# Fast transient charging: the self-limiting logarithmic law

When electrons enter oxide traps from a channel, their trapped negative charge lifts the remaining empty traps in energy and slows further capture. If the capture rate per area falls as

$$\frac{dN}{dt}=r_0\,e^{-N/N_0},\qquad N(0)=0, \tag{1}$$

then the trapped sheet density is

$$N(t)=N_0\ln\!\left(1+\frac{r_0t}{N_0}\right). \tag{2}$$

This page derives the exponential in (1) from a model of the stack, finds $N_0$ and $r_0$, solves for $N(t)$, and evaluates the result for a model Al₂O₃/InGaAs stack at low temperature.

## Conventions and premises

The elementary charge is $q>0$. $N$ counts trapped electrons per area, so their charge per area is $-qN$. The coordinate $x$ runs from the channel interface ($x=0$) to the gate metal ($x=L$). Potentials $v$ are changes relative to the state with empty traps, and an electron's energy changes by $-qv$. The channel Fermi level $E_F$ is the fixed energy reference.

1. The gate voltage is constant for $t>0$, and all traps are empty at $t=0$.
2. The traps, of density $N_T$ per area, lie in one plane at depth $d$. The oxide has uniform permittivity $\varepsilon$ and no other charge that changes. The trapped charge acts as a uniform sheet.
3. An electron enters an empty trap by elastic tunnelling at an entry level, which lies $E_0>0$ above $E_F$ when $N=0$. The capture rate per empty trap is $\nu f$, where $f$ is the Fermi occupation at the entry level and $\nu$ is constant.
4. After entry the trap relaxes at once to a level from which no electron is released during the pulse.
5. The channel has one occupied parabolic subband with effective mass $m^*$ and spin degeneracy 2. Its edge $E_1$ shifts rigidly with the interface potential. The channel stays in equilibrium at $E_F$, and no other semiconductor charge responds.
6. Three simplifications lead to (1): $E_F-E_1\gg k_BT$, $E_0\gg k_BT$ and $N\ll N_T$. Their effects are evaluated below.

## Step 1: response of the channel

The two-dimensional density of states with spin is $g=m^*/(\pi\hbar^2)$. Integrating it with the Fermi function gives the channel density

$$n=g\,k_BT\ln\!\left(1+e^{\eta}\right),\qquad \eta=\frac{E_F-E_1}{k_BT},$$

and therefore

$$\frac{dn}{d(E_F-E_1)}=\frac{g}{1+e^{-\eta}}.$$

For $\eta\gg1$ this derivative is $g$. An interface potential change $v_s$ lowers $E_1$ by $qv_s$, so the density changes by $\delta n=gqv_s$. The channel charge changes by

$$Q_s=-q\,\delta n=-C_sv_s,\qquad C_s=q^2g. \tag{3}$$

## Step 2: how far trapped charge lifts the entry level

Let $v_t$ be the potential change in the trap plane. The gate voltage is fixed, so the change at the gate is zero. Define the capacitances per area

$$C_1=\frac{\varepsilon}{d},\qquad C_2=\frac{\varepsilon}{L-d}.$$

Between the charge sheets the potential is linear. The changes of the displacement, counted positive towards the gate, are

$$D_1=C_1(v_s-v_t),\qquad D_2=C_2v_t.$$

By premise 5 the displacement change below the channel is zero. Gauss's law at the channel then gives $D_1=Q_s$, and with (3)

$$C_1(v_s-v_t)=-C_sv_s\quad\Rightarrow\quad v_s=\frac{C_1}{C_1+C_s}\,v_t. \tag{4}$$

Gauss's law at the trap plane reads $D_2-D_1=-qN$, that is,

$$C_2v_t+C_1(v_t-v_s)=-qN.$$

From (4), $C_1(v_t-v_s)=C_{1s}v_t$ with the series combination $C_{1s}=C_1C_s/(C_1+C_s)$. Hence

$$v_t=-\frac{qN}{C_\mathrm{eff}},\qquad C_\mathrm{eff}=C_2+\frac{C_1C_s}{C_1+C_s}. \tag{5}$$

The trap plane sees the gate through $C_2$, and the channel through $C_1$ and $C_s$ in series. Since $v_t$ is negative, the entry level rises:

$$E_\mathrm{in}(N)-E_F=E_0+\frac{q^2N}{C_\mathrm{eff}}. \tag{6}$$

The channel loses electrons too. Equations (3) to (5) give

$$-\delta n=\frac{C_{1s}}{C_\mathrm{eff}}\,N. \tag{7}$$

## Step 3: the rate equation

There are $N_T-N$ empty traps. Premises 3 and 4, with (6), give

$$\frac{dN}{dt}=\frac{\nu\,(N_T-N)}{1+e^{u_0+N/N_0}},\qquad u_0=\frac{E_0}{k_BT}, \tag{8}$$

where the exponent defines

$$\boxed{N_0=\frac{k_BT\,C_\mathrm{eff}}{q^2}} \tag{9}$$

Thus $N_0$ is the trapped density that lifts the entry level by $k_BT$.

For $u_0\gg1$ the 1 in the denominator of (8) is dropped. For $N\ll N_T$ the factor $N_T-N$ is replaced by $N_T$. What remains is (1), with

$$r_0=\nu N_T\,e^{-E_0/k_BT}. \tag{10}$$

## Step 4: solution

The right side of (1) is positive at every finite $N$, so $N$ rises steadily and the variables can be separated:

$$\int_0^{N}e^{N'/N_0}\,dN'=r_0\int_0^t dt'.$$

The left side equals $N_0(e^{N/N_0}-1)$. Therefore

$$e^{N/N_0}=1+\frac{r_0t}{N_0},$$

and the logarithm gives (2). With the crossover time $\tau=N_0/r_0$,

$$\boxed{N(t)=N_0\ln\!\left(1+\frac{t}{\tau}\right)} \tag{11}$$

Differentiation gives $dN/dt=r_0/(1+t/\tau)$. By (11) the denominator is $e^{N/N_0}$, so (1) is recovered.

## Reading the law

**Early times.** For $z\ge0$, $z-z^2/2\le\ln(1+z)\le z$. With $z=t/\tau$ this becomes

$$r_0t\left(1-\frac{t}{2\tau}\right)\le N(t)\le r_0t.$$

For $t\ll\tau$ the charging is linear, at the rate $r_0$ of the empty stack.

**Late times.** Splitting the logarithm gives

$$N(t)=N_0\ln\frac{t}{\tau}+N_0\ln\!\left(1+\frac{\tau}{t}\right).$$

The second term is smaller than $N_0\tau/t$. For $t\gg\tau$ the law is a straight line against $\ln t$.

**Local slope.** At any time,

$$\frac{dN}{d\ln t}=N_0\,\frac{t}{t+\tau}. \tag{12}$$

The slope is $N_0/2$ at $t=\tau$ and tends to $N_0$ per e-fold of time, or $N_0\ln10$ per decade.

**Meaning of self-limiting.** The rate falls as charge builds up, but (11) has no plateau. Each additional $N_0$ of trapped charge divides the rate by $e$.

**Energy picture.** Multiplying (11) by $k_BT/N_0$ and adding $E_0$ gives, with (9) and (10),

$$E_0+\frac{q^2N}{C_\mathrm{eff}}=k_BT\ln\!\left(e^{E_0/k_BT}+\frac{\nu N_Tt}{N_0}\right). \tag{13}$$

The left side is the height of the entry level above $E_F$. In the logarithmic regime it climbs by $k_BT$ per e-fold of time. Cooling at fixed $C_\mathrm{eff}$ therefore lowers the slope $N_0$ in proportion to $T$.

## How much the simplifications change

Equation (8) keeps both the full Fermi function and the loss of empty traps. Separating it gives the time at which the density reaches $N$:

$$t_8(N)=\int_0^N\frac{1+e^{u_0+N'/N_0}}{\nu\,(N_T-N')}\,dN'. \tag{14}$$

The simplified law reaches the same density at $t_{11}(N)=\tau(e^{N/N_0}-1)$. The integrand of (14) is the simplified integrand $e^{N'/N_0}/r_0$ multiplied by

$$\frac{1+e^{-u_0-N'/N_0}}{1-N'/N_T}.$$

Let the pulse end at $t_f$, and let $N_f$ be the value of (11) at that time, with $N_f<N_T$. For $0\le N'\le N_f$ the factor lies between 1 and $1/\theta$, where

$$\theta=\frac{1-N_f/N_T}{1+e^{-u_0}}.$$

It follows that $t_{11}(N)\le t_8(N)\le t_{11}(N)/\theta$. Now let $N_8(t)$ be the solution of (8) and $N_{11}(t)$ that of (11). Since both times increase with $N$,

$$N_{11}(\theta t)\le N_8(t)\le N_{11}(t),\qquad 0\le t\le t_f.$$

The two ends of this bracket differ by

$$N_0\ln\frac{1+t/\tau}{1+\theta t/\tau}\le N_0\ln\frac1\theta. \tag{15}$$

So (11) overestimates the solution of (8) by at most $N_0\ln(1/\theta)$ during the pulse.

## From trapped density to voltage shift

Suppose that at some instant the gate voltage is readjusted to restore the original channel density, quickly enough that $N$ does not change. Then $Q_s=0$, so $v_s=0$ by (3) and $D_1=0$. This gives $v_t=0$. With the gate potential changed by $\Delta V$, Gauss's law at the trap plane becomes

$$C_2(0-\Delta V)=-qN\quad\Rightarrow\quad \Delta V=\frac{qN}{C_2}=\frac{qN(L-d)}{\varepsilon}. \tag{16}$$

The shift is positive and follows the same law in time as $N$. Its late slope is $qN_0\ln10/C_2$ per decade.

## Numerical illustration: a model Al₂O₃/InGaAs stack at 77 K

The stack is held at 77 K with an initial channel density of 4 × 10¹² cm⁻². The pulse lasts 0.001 s. The parameters below are assumed, and the results belong to this model stack.

| Assumed parameter | Value |
|---|---|
| relative permittivity $\varepsilon/\varepsilon_0$ | 8 |
| oxide thickness $L$ | 6 nm |
| trap depth $d$ | 1 nm |
| channel mass $m^*/m_e$ | 0.05 |
| entry level $E_0$ | 0.08 eV |
| trap density $N_T$ | 1 × 10¹³ cm⁻² |
| tunnelling rate $\nu$ | 1 × 10⁹ s⁻¹ |

**Electrostatics.** Dividing each capacitance by $q^2$ expresses it as a density per energy:

- $C_1/q^2$ = 4.42 × 10¹³ eV⁻¹ cm⁻²
- $C_2/q^2$ = 8.84 × 10¹² eV⁻¹ cm⁻²
- $C_s/q^2=g$ = 2.09 × 10¹³ eV⁻¹ cm⁻²
- $C_\mathrm{eff}/q^2$ = 2.30 × 10¹³ eV⁻¹ cm⁻², from (5)

With $k_BT$ = 6.64 meV, equation (9) gives $N_0$ = 1.53 × 10¹¹ cm⁻².

**Kinetics.** Here $u_0$ = 12.1. Equation (10) gives $r_0$ = 5.81 × 10¹⁶ cm⁻² s⁻¹, and the crossover time is $\tau=N_0/r_0$ = 2.63 × 10⁻⁶ s. Equations (11), (12) and (16) then yield:

| $t$ (s) | $N$ (cm⁻²) | local slope$/N_0$ | $\Delta V$ (mV) |
|---|---|---|---|
| 1 × 10⁻⁷ | 5.70 × 10⁹ | 0.0366 | 0.644 |
| 1 × 10⁻⁶ | 4.92 × 10¹⁰ | 0.275 | 5.57 |
| 1 × 10⁻⁵ | 2.40 × 10¹¹ | 0.792 | 27.1 |
| 1 × 10⁻⁴ | 5.60 × 10¹¹ | 0.974 | 63.3 |
| 0.001 | 9.08 × 10¹¹ | 0.997 | 103 |

The first row lies below $\tau/10$, in the linear regime. The last lies above $100\tau$, in the logarithmic regime. The last decade of time adds 3.48 × 10¹¹ cm⁻², compared with the limiting value $N_0\ln10$ = 3.52 × 10¹¹ cm⁻². The corresponding limiting voltage slope is 39.8 mV per decade.

The curve of law (11) bends upward around the crossover time $\tau$ and then merges with the straight late-time line $N_0\ln(t/\tau)$. Both are plotted against time on a logarithmic axis for the model stack at 77 K, with $E_0$ = 0.08 eV and the other parameters as in the table of assumed values. Before $\tau$ the late-time line is negative and fails, while $N$ stays positive.

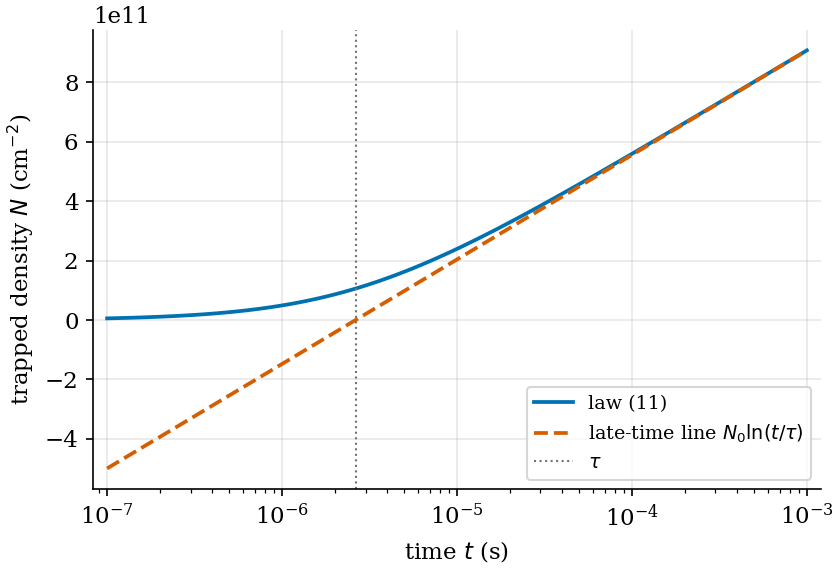

**Check of the premises.** At the end of the pulse, (4) and (5) place the subband edge 165 meV below $E_F$. The correction $e^{-\eta}$ to the channel response is then 1.7 × 10⁻¹¹. By (7) the channel has lost 5.59 × 10¹¹ cm⁻² of its electrons.

The trapped electrons fill a fraction 0.0908 of the traps, so $\theta$ = 0.909. By (15), law (11) overestimates the final density from (8) by at most 1.45 × 10¹⁰ cm⁻², or 1.6 % of $N_f$. Numerical integration of (14) shows that the fuller equation reaches $N_f$ at 0.00108 s, between $t_f$ and $t_f/\theta$ = 0.00110 s.

For this model stack, the trapped density at the end of the 0.001 s pulse is **9.08 × 10¹¹ cm⁻²**, with a voltage shift of **103 mV**.